## Question

A model wiring metal absorbs an X-ray photon at its K edge. A 1s electron is lifted into the conduction band, and the static core hole left behind attracts the band electrons. The dipole operator carries the 1s electron into the p channel, $l=1$.

Show by two independent methods that just above the threshold $\omega_0$

$$I(\omega)\propto\left(\frac{\xi_0}{\omega-\omega_0}\right)^{\alpha_l},\qquad \alpha_l=\frac{2\delta_l}{\pi}-\alpha,\qquad \alpha=\sum_{l'}2(2l'+1)\left(\frac{\delta_{l'}}{\pi}\right)^2 ,$$

then state what each method assumes and evaluate $\alpha_1$ for a model set of phase shifts.

**Conventions.** $\hbar=1$, and energies are counted from the Fermi level. The cut-off $\xi_0$ is of the order of the band width. A channel is one set $(l,m,\sigma)$; channels do not mix. In each channel the hole adds $-U\psi^\dagger\psi$, with $\psi$ the local electron operator and $\rho$ its density of states at the Fermi level. Attraction means $U>0$ and $\delta>0$. The temperature is zero and the hole does not decay. The spectrum follows from

$$I(\omega)\propto\mathrm{Re}\int_0^\infty dt\,e^{i\omega t}A(t),$$

where $A(t)$ is the amplitude that the state with a hole and one added electron returns to itself after a time $t$.

## Method 1: the singular Dyson equation

**Step 1. The equation.** Let $G_0(\tau)=-i\langle T\psi(\tau)\psi^\dagger(0)\rangle$ without the hole. For a symmetric band it becomes, at times long compared with $1/\xi_0$,

$$G_0(\tau)=-\rho\,\mathrm P\frac1\tau .$$

The potential acts from $0$ to $t$. The propagator $\varphi(\tau,\tau')$ in its presence therefore obeys

$$\varphi(\tau,\tau')=-\rho\,\mathrm P\frac{1}{\tau-\tau'}+\rho U\,\mathrm P\!\!\int_0^t\!\frac{\varphi(s,\tau')}{\tau-s}\,ds .$$

Put $\tan\delta=\pi\rho U$ and $h(\tau)=-\rho\,\mathrm P\,(\tau-\tau')^{-1}$.

**Step 2. Boundary values.** Define $F(z)=\int_0^t\varphi(s,\tau')\,ds/(z-s)$. Above (+) and below (−) the cut, $F_\pm=\mathrm P\!\int\mp\, i\pi\varphi$. The equation turns into

$$e^{-i\delta}F_--e^{i\delta}F_+=2\pi i\,h\cos\delta .$$

The homogeneous problem needs $X_+/X_-=e^{-2i\delta}$. It is solved by

$$X(z)=\left(\frac{z}{z-t}\right)^{\delta/\pi},\qquad X_\pm=W e^{\mp i\delta},\qquad W(\tau)=\left(\frac{\tau}{t-\tau}\right)^{\delta/\pi}.$$

Other solutions differ by integer powers at the ends. They are excluded because each order of the Dyson series has only logarithmic end singularities, so the end exponents must vanish with $U$.

**Step 3. Inversion.** With $F=XY$ one has $Y_--Y_+=2\pi i\,h\cos\delta/W$, and $Y$ is the Cauchy integral of $h\cos\delta/W$. Hence

$$\varphi=\cos^2\!\delta\;h(\tau)+\frac{\sin\delta\cos\delta}{\pi}\,W(\tau)\,\mathrm P\!\!\int_0^t\frac{h(s)\,ds}{W(s)(\tau-s)} .$$

The same boundary-value rule applied to $1/X-1$ gives

$$K(x)=\mathrm P\!\!\int_0^t\frac{ds}{W(s)(x-s)}=\frac{\pi}{\sin\delta}\left[1-\frac{\cos\delta}{W(x)}\right].$$

For $\tau\ne\tau'$, partial fractions reduce the integral in $\varphi$ to $-\rho\,[K(\tau)-K(\tau')]/(\tau-\tau')$. The terms in $h$ cancel, and

$$\varphi(\tau,\tau')=-\frac{\rho\cos^2\!\delta}{\tau-\tau'}\left[\frac{\tau\,(t-\tau')}{(t-\tau)\,\tau'}\right]^{\delta/\pi}.$$

The product of the two principal values adds $\pi\rho\sin\delta\cos\delta\;\delta_{\rm D}(\tau-\tau')$, with $\delta_{\rm D}$ the Dirac function.

**Step 4. The added electron.** It enters at time $0$ and leaves at time $t$. The long-time kernel holds down to a distance $1/\xi_0$ from each end, so the bracket is cut off there. For $\xi_0t\gg1$

$$\varphi(t,0)\propto\frac1t\,(\xi_0t)^{2\delta/\pi}.$$

**Step 5. Closed loops.** Let $e^{C(t)}$ be the amplitude for the Fermi sea of one channel to return to itself. For a coupling $\lambda$ between $0$ and $U$,

$$\frac{\partial C}{\partial\lambda}=i\int_0^t\langle\psi^\dagger\psi\rangle\,d\tau=\int_0^t\varphi(\tau,\tau+0)\,d\tau .$$

The part of $\varphi(\tau,\tau+0)$ that does not depend on $\tau$ gives a term linear in $t$. This is an energy shift and is absorbed in $\omega_0$. Expanding $W(\tau)/W(\tau')$ to first order leaves

$$-\rho\cos^2\!\delta\,\frac{W'}{W}=-\rho\cos^2\!\delta\;\frac\delta\pi\left(\frac1\tau+\frac1{t-\tau}\right).$$

Integration between the cut-offs gives $-\rho\cos^2\!\delta\,(2\delta/\pi)\ln\xi_0t$ at long times. Since $d\delta/d\lambda=\pi\rho\cos^2\!\delta$,

$$\frac{\partial C}{\partial\delta}=-\frac{2\delta}{\pi^2}\ln\xi_0t,\qquad C=-\left(\frac\delta\pi\right)^2\ln\xi_0t .$$

All channels contribute loops. There are $2(2l'+1)$ of them for each $l'$, so the loops multiply to $e^{-\alpha\ln\xi_0t}$.

**Step 6. The spectrum.** The product of open line and loops falls as $t^{-(1-\alpha_l)}$. The final energies are bounded below by $\omega_0$, so $A(t)$ is analytic in the lower half of the $t$ plane. This fixes its phase:

$$A(t)\propto e^{-i\omega_0t}(i\xi_0t)^{-(1-\alpha_l)} .$$

For $\alpha_l<1$ and $\mathrm{Re}\,s>0$,

$$\int_0^\infty d\epsilon\,\epsilon^{-\alpha_l}e^{-\epsilon s}=\Gamma(1-\alpha_l)\,s^{-(1-\alpha_l)} .$$

Continued to $s\to it$, this identifies the spectrum as $I\propto(\omega-\omega_0)^{-\alpha_l}$, which is the stated law.

## Method 2: displaced density oscillators

**Step 1. Levels.** Enclose the metal in a large sphere. Near the Fermi level a channel then has equally spaced levels $\epsilon_k=(k-\tfrac12)\Delta$, with integer $k$ and $k\le0$ filled. The local potential couples every pair of levels with strength $-\rho U\Delta$. Its eigenvalues $E$ obey

$$1=-\rho U\Delta\sum_k\frac{1}{E-\epsilon_k} .$$

Let $E=\epsilon_n-x\Delta$. The sum, taken symmetrically about the Fermi level, is $-(\pi/\Delta)\cot\pi x$, so $\tan\pi x=\pi\rho U$. Every level is lowered by the fraction $x=\delta/\pi$ of a spacing.

**Step 2. Oscillators.** For $q\ge1$ define

$$b_q=\frac{1}{\sqrt q}\sum_kc_k^\dagger c_{k+q} .$$

On a sea that is full at the bottom and empty at the top, $\sum_k(n_k-n_{k+q})=q$. This gives $[b_q,b_{q'}^\dagger]=\delta_{qq'}$. With $N$ the number of added electrons, Kronig's identity reads

$$H_i=\Delta\sum_qq\,b_q^\dagger b_q+\tfrac12\Delta N^2 .$$

The low-energy Hamiltonian with the hole has its coupling chosen to reproduce the level shift of step 1:

$$H_f=H_i-x\Delta\Big[N+\sum_q\sqrt q\,(b_q+b_q^\dagger)\Big].$$

The energy for adding an electron to $N$ others is now $(N+\tfrac12-x)\Delta$, as required. Completing the square gives

$$H_f=\Delta\sum_q q\,\beta_q^\dagger\beta_q+\text{a function of }N,\qquad \beta_q=b_q-\frac{x}{\sqrt q}.$$

**Step 3. The state after absorption.** The local creation operator is proportional to $s^\dagger=\sum_kc_k^\dagger$. Direct commutation gives $[b_q,s^\dagger]=s^\dagger/\sqrt q$. Acting on the filled sea $|0\rangle$, which satisfies $b_q|0\rangle=0$,

$$b_q\,s^\dagger|0\rangle=\frac{1}{\sqrt q}\,s^\dagger|0\rangle .$$

The state is therefore coherent. In terms of the final oscillators $\beta_q$ its amplitudes are $a/\sqrt q$, with

- $a=1-x$ in the channel that receives the electron,
- $a=-x$ in every other channel.

**Step 4. Return amplitude.** A coherent state with these amplitudes returns, apart from a phase linear in $t$, with

$$\exp\Big[-a^2\sum_{q\ge1}\frac{e^{-q\eta}}{q}\big(1-e^{-iq\Delta t}\big)\Big]=\left[\frac{1-e^{-\eta}}{1-e^{-\eta-i\Delta t}}\right]^{a^2},\qquad \eta=\frac{\Delta}{\xi_0},$$

where $e^{-q\eta}$ cuts off high energies. For an infinite sphere, $\Delta\to0$, this becomes $(1+i\xi_0t)^{-a^2}$.

**Step 5. All channels.** The exponents add. With $x_l=\delta_l/\pi$,

$$(1-x_l)^2+\alpha-x_l^2=1-2x_l+\alpha=1-\alpha_l .$$

Thus $A(t)\propto e^{-i\omega_0t}(1+i\xi_0t)^{-(1-\alpha_l)}$. Its spectral density is $\epsilon^{-\alpha_l}e^{-\epsilon/\xi_0}$ with $\epsilon=\omega-\omega_0$, by the gamma-function integral with $s=1/\xi_0+it$. For $\epsilon\ll\xi_0$ this is again the stated law.

## What each route assumes

Both routes take a static, spherical hole of infinite lifetime, zero temperature, no interaction among band electrons, a constant dipole matrix element, $\alpha_l<1$ and $\omega-\omega_0\ll\xi_0$.

| | Method 1 | Method 2 |
|---|---|---|
| Band | symmetric, with kernel $-\rho\,\mathrm P(1/\tau)$ at long times | equally spaced levels near the Fermi level |
| Potential | contact strength $U$, with $\tan\delta=\pi\rho U$ and $\lvert\delta\rvert<\pi/2$ | enters the oscillators through the level shift $\delta/\pi$ |
| Cut-off | $1/\xi_0$ at both ends of the time interval | factor $e^{-q\Delta/\xi_0}$ on the oscillators |
| Selection | solution that joins the Dyson series as $U\to0$ | low-energy Hamiltonian matched to the shifted levels |

## Evaluation for the p channel

Let the hole be screened completely by the s and p channels. Friedel's sum rule then reads $2(\delta_0+3\delta_1)=\pi$. With an assumed $\delta_0=$ 1.0 rad it gives $\delta_1=$ 0.190 rad. The exponents of this model are

$$\alpha=2\left(\frac{\delta_0}\pi\right)^2+6\left(\frac{\delta_1}\pi\right)^2,\qquad \alpha_1=\frac{2\delta_1}\pi-\alpha,$$

that is, $\alpha=$ 0.225 and $\alpha_1=$ −0.104.

The p exponent is negative: the loops outweigh the enhancement of the open line, and the K edge of the model rises from zero at threshold. If both energies lie in the range $\omega-\omega_0\ll\xi_0$, the intensity at 10 meV above threshold is 0.788 times that at 100 meV. For the same phase shifts, an electron sent into the s channel would have $\alpha_0=2\delta_0/\pi-\alpha=$ 0.412. This is positive, so that edge would be peaked.

The p exponent falls as $\delta_0$ grows and changes sign at $\delta_0=$ 0.785 rad: the K edge is peaked below this value and rises from zero above it, while the s exponent increases throughout. The curves show $\alpha_1$ and $\alpha_0$ against $\delta_0$, with $\delta_1$ set at each point by Friedel's sum rule for complete screening by the s and p channels. The vertical line marks the assumed $\delta_0=$ 1.0 rad.

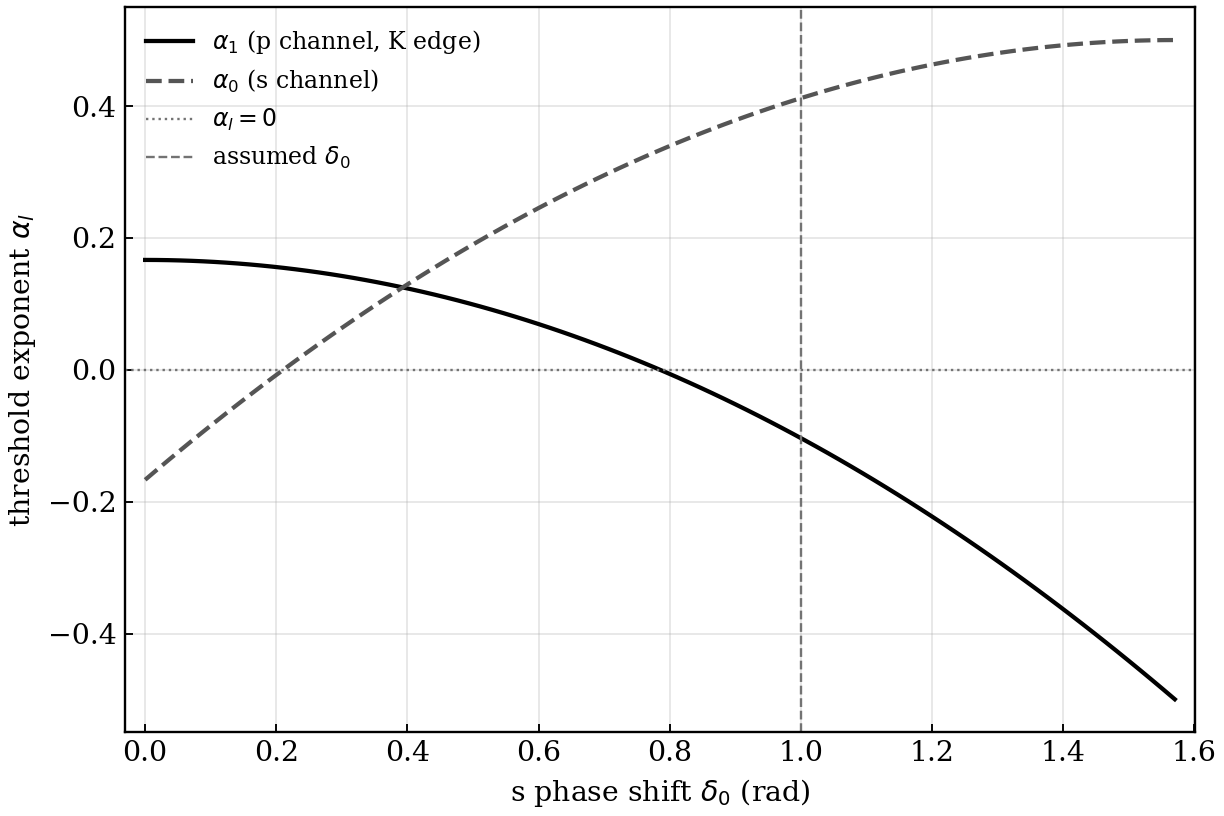

